# The cube-root law for the peak pressure rate of a closed deflagration

## The claim and its terms

**Lecturer:** Hydrogen and air, fully mixed, fill a closed rigid sphere of volume $V$ and radius $R$. A spark at the centre starts a flame, which grows outward from the moment of ignition. The claim is

$$V^{1/3}\left(\frac{dP}{dt}\right)_{\max}=(36\pi)^{1/3}\,S_u\,(P_{\max}-P_0)\left(\frac{P_{\max}}{P_0}\right)^{1/\gamma}.\tag{1}$$

All pressures are absolute. $P_0$ is the pressure before ignition and $P_{\max}$ the pressure when the last gas burns. The burning speed $S_u$ is the speed of the flame relative to the unburned gas just ahead of it, and $\gamma$ is the heat capacity ratio of the unburned gas.

**Student:** Relative to the gas, not to the wall?

**Lecturer:** Relative to the gas. The burned gas expands and pushes the unburned gas outward, so the flame's speed seen from the wall is $S_u$ plus the speed of that gas.

**Student:** Which premises do you need before you start?

**Lecturer:** Five, shared by both derivations:

1. The flame is a smooth sphere of radius $r(t)$ about the centre, with a thickness taken as zero.
2. $S_u$ is constant.
3. The pressure $P(t)$ is the same everywhere in the vessel at each instant.
4. The unburned gas is ideal with constant $\gamma>1$, and is compressed without heat exchange or friction.
5. Nothing leaves the vessel.

Premise 4 gives the isentropic law for the unburned density:

$$\rho_u=\rho_0\left(\frac{P}{P_0}\right)^{1/\gamma}.\tag{2}$$

## First derivation: counting burned mass

**Lecturer:** Let $x$ be the burned fraction of the total mass $m=\rho_0V$. This route adds a sixth premise, that the burned fraction is proportional to the pressure rise:

$$x=\frac{P-P_0}{P_{\max}-P_0}.\tag{3}$$

In a time $dt$ the flame sweeps through a volume $4\pi r^2S_u\,dt$ of unburned gas, whose density is $\rho_u$. Therefore

$$m\frac{dx}{dt}=4\pi r^2\rho_uS_u.$$

Divide by $m=\rho_0\,\tfrac43\pi R^3$:

$$\frac{dx}{dt}=\frac{3S_u}{R}\left(\frac rR\right)^2\frac{\rho_u}{\rho_0}.$$

By (3), $dP/dt=(P_{\max}-P_0)\,dx/dt$. With (2) this becomes

$$\frac{dP}{dt}=\frac{3S_u}{R}(P_{\max}-P_0)\left(\frac rR\right)^2\left(\frac P{P_0}\right)^{1/\gamma}.\tag{4}$$

**Student:** You have two unknowns there, $r$ and $P$. You can't simply set $r=R$ and call it the maximum.

**Lecturer:** Then we find $r$ as a function of $P$. The unburned mass is $(1-x)m$ and it fills the shell between $r$ and $R$. Its volume is $(1-x)m/\rho_u$, so

$$1-\left(\frac rR\right)^3=(1-x)\left(\frac{P_0}{P}\right)^{1/\gamma}.\tag{5}$$

As $P$ rises from $P_0$ to $P_{\max}$, the factor $1-x$ falls from 1 to 0, and the factor $(P_0/P)^{1/\gamma}$ falls too. The right side therefore falls from 1 to 0, and $r$ rises from 0 to $R$.

**Student:** So both variable factors in (4) grow with pressure.

**Lecturer:** Yes, and the right side of (4) is positive once $r>0$, so pressure grows with time. The rate climbs throughout the burn and approaches its largest value as $r\to R$ and $P\to P_{\max}$:

$$\left(\frac{dP}{dt}\right)_{\max}=\frac{3S_u}{R}(P_{\max}-P_0)\left(\frac{P_{\max}}{P_0}\right)^{1/\gamma}.\tag{6}$$

Here "maximum" means the limit from the burning side. No fuel mixture is left after that instant.

**Student:** And the odd-looking $36\pi$?

**Lecturer:** It comes from replacing $R$ by $V$. From $V=\tfrac43\pi R^3$,

$$V^{1/3}\,\frac3R=3\left(\frac{4\pi}{3}\right)^{1/3}=\left(27\cdot\frac{4\pi}{3}\right)^{1/3}=(36\pi)^{1/3}.$$

Multiply (6) by $V^{1/3}$ and (1) follows. The numerical factor is 4.836.

**Student:** I still find the ending suspicious. Gas at the wall can't move outward, so the flame loses its push there. Shouldn't the pressure rate drop?

**Lecturer:** The flame's speed relative to the wall does fall to $S_u$ at the end. But look at what it is burning. A last layer of small thickness $\delta$ has the volume $4\pi R^2\delta$ to first order in $\delta$. It contains the mass fraction

$$\frac{4\pi R^2\delta\,\rho_u}{\tfrac43\pi R^3\rho_0}=\frac{3\delta}{R}\left(\frac{P_{\max}}{P_0}\right)^{1/\gamma}.$$

The flame crosses it in the time $\delta/S_u$. Dividing the fraction by this time and multiplying by $P_{\max}-P_0$ returns (6). The flame has its greatest area there, and the gas has its greatest density.

## Second derivation: following the velocity field and the energy

**Student:** Premise (3) bothers me. You put in a straight line between burned fraction and pressure, and the factor $P_{\max}-P_0$ comes straight out of it.

**Lecturer:** Then drop it. The second derivation does not assume (3) and does not count burned mass. It treats the flame as a source of volume and finds the strength of the source from energy.

In place of (3), take these premises. The burned gas is also ideal, with the same constant $\gamma$. Burning releases a fixed heat $q$ per unit mass of mixture. The walls take up no heat, and gas elements away from the flame exchange none. Kinetic energy is left out of the energy balance.

**Student:** Where do you begin?

**Lecturer:** With a small element of gas on either side of the flame. It is compressed isentropically, so its density grows at the relative rate $\dot P/(\gamma P)$, where $\dot P=dP/dt$. Mass conservation turns this into a statement about the velocity field:

$$\nabla\cdot\mathbf u=-\frac{\dot P}{\gamma P}.\tag{7}$$

The motion is radial, so $\nabla\cdot\mathbf u=r'^{-2}\,d(r'^2u)/dr'$ at a distance $r'$ from the centre. Integrate over the burned gas from the centre, where $u=0$, to the flame at $r$:

$$u_b=-\frac{r}{3}\,\frac{\dot P}{\gamma P}.$$

Integrate over the unburned gas from the flame to the wall, where again $u=0$:

$$u_u=\frac{R^3-r^3}{3r^2}\,\frac{\dot P}{\gamma P}.\tag{8}$$

**Student:** The burned gas moves inward while the flame moves outward?

**Lecturer:** Yes, when $\dot P>0$. The velocity jumps across the flame by

$$u_u-u_b=\frac{R^3}{3r^2}\,\frac{\dot P}{\gamma P}.\tag{9}$$

Now look at the same jump from the flame. Let $D=dr/dt$ be its speed relative to the wall. Unburned gas enters at the relative speed $D-u_u=S_u$. A flame of zero thickness stores no mass, so burned gas leaves at the relative speed

$$D-u_b=\sigma S_u,\qquad \sigma=\frac{\rho_u}{\rho_b},$$

where $\rho_b$ is the density just behind the flame. Subtract the two speeds: $u_u-u_b=(\sigma-1)S_u$. Together with (9),

$$\dot P=\frac{3r^2}{R^3}\,S_u\,\gamma P(\sigma-1).\tag{10}$$

**Student:** But $\sigma$ changes during the burn. The gas ahead gets hotter.

**Lecturer:** It does change, so we find it at the current pressure. The pressure is equal on the two sides of the flame, and the thin flame stores no energy. The heat released therefore appears as enthalpy. For an ideal gas with constant $\gamma$ the thermal enthalpy per unit mass is $\frac{\gamma}{\gamma-1}\frac P\rho$, so

$$\frac{\gamma}{\gamma-1}\,\frac{P}{\rho_b}=\frac{\gamma}{\gamma-1}\,\frac{P}{\rho_u}+q.$$

Multiply by $(\gamma-1)\rho_u$ and rearrange:

$$\gamma P(\sigma-1)=(\gamma-1)\,q\,\rho_u.\tag{11}$$

The awkward group in (10) depends on pressure through $\rho_u$ alone.

**Student:** Hydrogen burning changes the number of molecules. Three molecules in $2\,\mathrm{H_2}+\mathrm{O_2}\to2\,\mathrm{H_2O}$ become two. Where is that?

**Lecturer:** Inside $P/\rho$. For an ideal gas $P/\rho$ equals the gas constant times temperature divided by molar mass. The energy balances are written in $P$ and $\rho$, so a change of molar mass alters the temperature behind the flame but leaves (11) as it stands.

What remains is $q$. The thermal energy per unit volume is $P/(\gamma-1)$ in both gases. Compare the vessel before and after the burn:

$$\frac{P_{\max}V}{\gamma-1}=\frac{P_0V}{\gamma-1}+q\rho_0V
\quad\Longrightarrow\quad(\gamma-1)\,q\,\rho_0=P_{\max}-P_0.\tag{12}$$

Put (11) and (12) into (10):

$$\dot P=\frac{3r^2}{R^3}\,S_u\,(P_{\max}-P_0)\,\frac{\rho_u}{\rho_0}.\tag{13}$$

**Student:** Now you need the maximum again, and this time you may not borrow (5).

**Lecturer:** I use the velocities. For $r>0$, (13) gives $\dot P>0$, so $P$ and $\rho_u$ rise. Then (8) gives $u_u\ge0$, and the flame speed $D=S_u+u_u$ is at least $S_u$. The flame keeps moving outward until it reaches the wall. Both variable factors in (13) increase with time, so the largest rate is approached at $r=R$, $P=P_{\max}$. With (2), that limit is

$$\left(\frac{dP}{dt}\right)_{\max}=\frac{3S_u}{R}(P_{\max}-P_0)\left(\frac{P_{\max}}{P_0}\right)^{1/\gamma}.$$

From $V=\tfrac43\pi R^3$ it follows that $3/R=(36\pi)^{1/3}V^{-1/3}$. Multiplication by $V^{1/3}$ gives (1).

**Student:** I have an objection to the energy step. The gas near the centre burned first and was compressed afterwards. The gas near the wall was compressed first and burned afterwards. They end at different temperatures, yet you used one energy density.

**Lecturer:** The energy density $P/(\gamma-1)$ contains no temperature, so layers at one pressure have one energy density. We can also test whether the layers fit into the vessel. Take the balance (12) at an intermediate moment, when the fraction $x$ has burned. It reads $P-P_0=(\gamma-1)q\rho_0x$, which is the straight line (3), now derived.

Consider a mass fraction $dx'$ that burned earlier at pressure $P'$, when the unburned density was $\rho_u'$ and the density ratio was $\sigma'$. Its volume per unit mass was then $\sigma'/\rho_u'$. Isentropic compression to the present pressure multiplies it by $(P'/P)^{1/\gamma}=\rho_u'/\rho_u$ and leaves $\sigma'/\rho_u$. The total volume of all gas is therefore

$$\frac{m}{\rho_u}\left[\int_0^x\sigma'\,dx'+1-x\right].$$

From (11), (12) and the straight line,

$$(\sigma'-1)\,dx'=\frac{\rho_u'}{\rho_0}\,\frac{dP'}{\gamma P'}=d\!\left(\frac{\rho_u'}{\rho_0}\right).$$

The integral is thus $x+\rho_u/\rho_0-1$, and the bracket equals $\rho_u/\rho_0$. The total volume is $m/\rho_0=V$. The layers fill the sphere at every stage, with their different temperatures included.

## What each route assumes

**Student:** So which proof is stronger? The second seems to prove less, because it demands the same $\gamma$ on both sides.

**Lecturer:** Set the premises side by side first.

| Premise | Burned-mass route | Velocity and energy route |
|---|---|---|
| Closed rigid sphere, central ignition, thin smooth flame | assumed | assumed |
| Constant $S_u$ and uniform pressure | assumed | assumed |
| Isentropic ideal unburned gas, constant $\gamma$ | assumed | assumed |
| Burned fraction proportional to pressure rise | assumed | derived |
| Ideal burned gas with the same $\gamma$ | not used | assumed |
| Fixed heat release, no heat loss | not used | assumed |

**Student:** Then let me keep the proportionality but give the burned gas its own ratio $\gamma_b$. The first route survives and the second fails.

**Lecturer:** The first route survives if (3) holds. Check whether it can hold in your gas. Keep the burned gas ideal with constant $\gamma_b$, keep the vessel free of heat loss, and let $q$ be the fixed difference between the energy zeros of the two gases. With $V_u$ the unburned volume, energy conservation reads

$$\frac{PV_u}{\gamma-1}+\frac{P(V-V_u)}{\gamma_b-1}-q\,m\,x=\text{constant}.$$

Collect the terms in $V_u$:

$$PV_u\left[\frac1{\gamma-1}-\frac1{\gamma_b-1}\right]=\text{constant}+q\,m\,x-\frac{PV}{\gamma_b-1}.$$

If (3) holds, the right side is a straight line in $P$. But by (5) the product $PV_u$ is proportional to $(P_{\max}-P)P^s$ with $s=1-1/\gamma$, and

$$\frac{d^2}{dP^2}\left[(P_{\max}-P)P^s\right]=s(s-1)P_{\max}P^{s-2}-s(s+1)P^{s-1}.$$

Since $0<s<1$, both terms are negative and the product is curved. The two sides can agree over the burn only if the square bracket vanishes, which means $\gamma_b=\gamma$.

**Student:** So for ideal gases with constant heat capacity ratios, fixed $q$ and no heat loss, the proportionality forces the premise that I called extra.

**Lecturer:** Yes. Within that class the two routes cover the same cases. Outside it, the first route still gives (1) wherever (3) and the shared premises are granted.

**Student:** What about constant $S_u$? The unburned gas is heated by compression.

**Lecturer:** Let $S_u$ depend on pressure. Equation (4) keeps its form, with $S_u(P)$ in it, because its derivation used the value of $S_u$ at one instant. If the product $S_u(P)\,P^{1/\gamma}$ does not decrease with pressure, the rate still peaks at the wall, since $r$ grows. Formula (1) then holds with $S_u(P_{\max})$. If the product decreases, that argument for the place of the maximum is lost.

## A model test sphere

**Student:** Put numbers in.

**Lecturer:** Take a sphere of 0.02 m³, which is 20 litres, filled at 100 kPa. For a model hydrogen-air mixture I assume $S_u=$ 2.5 m/s, $P_{\max}=$ 800 kPa and $\gamma=$ 1.4. The results belong to this model.

The radius is 0.168 m. The compression factor $(P_{\max}/P_0)^{1/\gamma}$ is 4.42. Formula (1) gives

$V^{1/3}(dP/dt)_{\max}=$ 37.4 MPa m/s,

and the peak rate in the sphere is 138 MPa/s.

**Student:** And in a larger enclosure?

**Lecturer:** For a sphere of 1 m³ with the same $S_u$, $P_0$, $P_{\max}$ and $\gamma$, the right side of (1) is unchanged. The peak rate is 37.4 MPa/s. It is lower by the cube root of the volume ratio, a factor of 3.68.

The plot below shows $dP/dt$ against the pressure during the burn for both spheres, with $S_u=$ 2.5 m/s, $P_0=$ 100 kPa, $P_{\max}=$ 800 kPa and $\gamma=$ 1.4 held fixed. In each sphere the rate climbs all the way to $P_{\max}$, with no drop as the flame nears the wall. At every pressure after ignition the larger sphere has the lower rate, by that same factor.

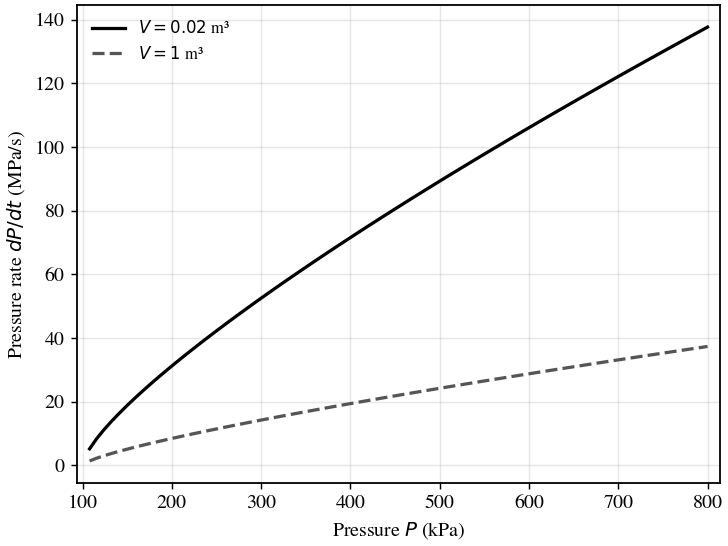

**Student:** Does a protection system gain time by the same factor?

**Lecturer:** Yes, between two fixed pressures. Insert (5) into (4) and write

$$V^{1/3}\frac{dP}{dt}=F(P),$$

$$F(P)=(36\pi)^{1/3}S_u(P_{\max}-P_0)\left[1-(1-x)\left(\frac{P_0}{P}\right)^{1/\gamma}\right]^{2/3}\left(\frac P{P_0}\right)^{1/\gamma}.$$

With $x$ from (3), $F$ contains no volume. The time from a detection pressure $P_1$ to a permitted pressure $P_2$ is

$$t_{12}=V^{1/3}\int_{P_1}^{P_2}\frac{dP}{F(P)}.$$

Set $P_1=$ 110 kPa and $P_2=$ 150 kPa. The model gives 3.39 ms in the small sphere and 12.5 ms in the large one. A suppression system triggered at $P_1$ must begin to slow the burn within that time if the pressure is not to exceed $P_2$.

**Student:** So the larger vessel has the slower pressure rise, but it ends at the same pressure.

**Lecturer:** Under these premises, yes. The flame burns at the same speed through a longer radius. That stretches the time scale by $V^{1/3}$ and leaves $P_{\max}$ as it was.